# Does current flow below the gap if nothing "enters the superconductor"?

Yes. The missing green on the left means that no single-particle excitation gets in, but charge still does. When an electron comes back as a hole, two electrons' worth of charge has crossed and joined the condensate as a pair. So you don't have to bias above the gap to get current.

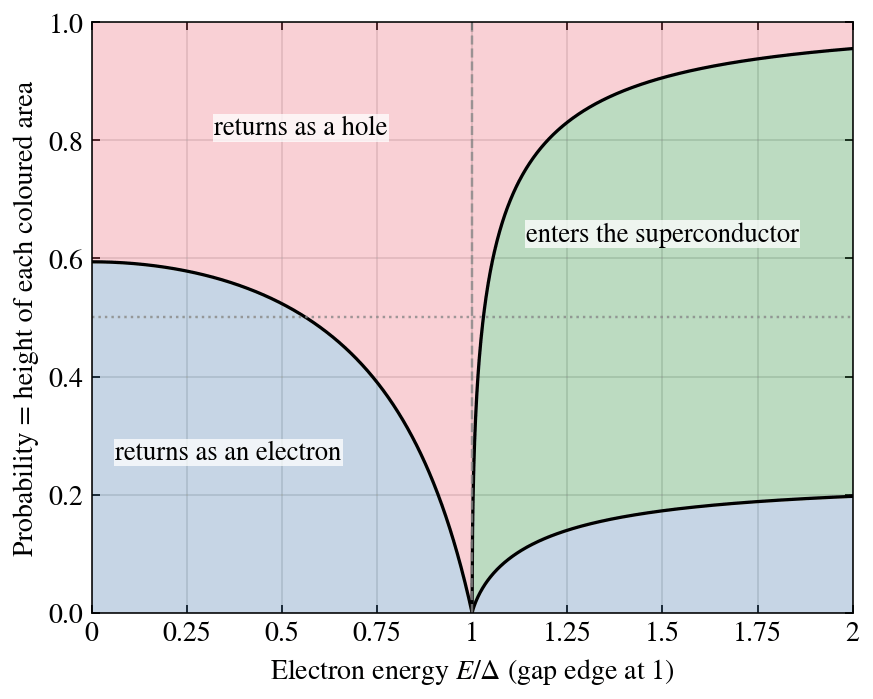

To get the charge transferred per incoming electron, in units of the electron's charge, count green once and salmon twice. At the left edge, salmon fills about 0.4 of the height, giving 0.8. At $E=2\Delta$, salmon is only about 0.05 thick and blue about 0.20, giving $1-0.20+0.05=0.85$. The two ends carry nearly the same charge by almost entirely different routes.

Here $E$ is the electron's energy above the superconductor's chemical potential and $\Delta$ is the gap. At low temperature, a bias $V$ probes $E=eV$ in the differential conductance. Which bias is best depends on what you need:

- **Steady conductance without injected excitations: stay near zero.** The blue boundary is almost flat there. It drops by less than 0.02 between 0 and $0.25\Delta$, so the transferred charge changes by less than 0.04.
- **Largest conductance: sit at the gap edge.** Blue pinches off completely and every electron returns as a hole, so the transferred charge is 2. The price is precision. From the dashed line, follow the dotted line right until it meets the upper black curve: that small step in energy already halves the hole probability.
- **Injecting excitations: go well above the gap.** What counts is the thickness of the green band, not the height of its upper edge. Beyond about $1.5\Delta$ it stays near 0.75, so of every four electrons added by raising the bias, about three enter as excitations.

These curves are for an idealised single-channel contact whose barrier passes 78% of electrons in the normal state. With a different barrier, the balance between the first and third options shifts.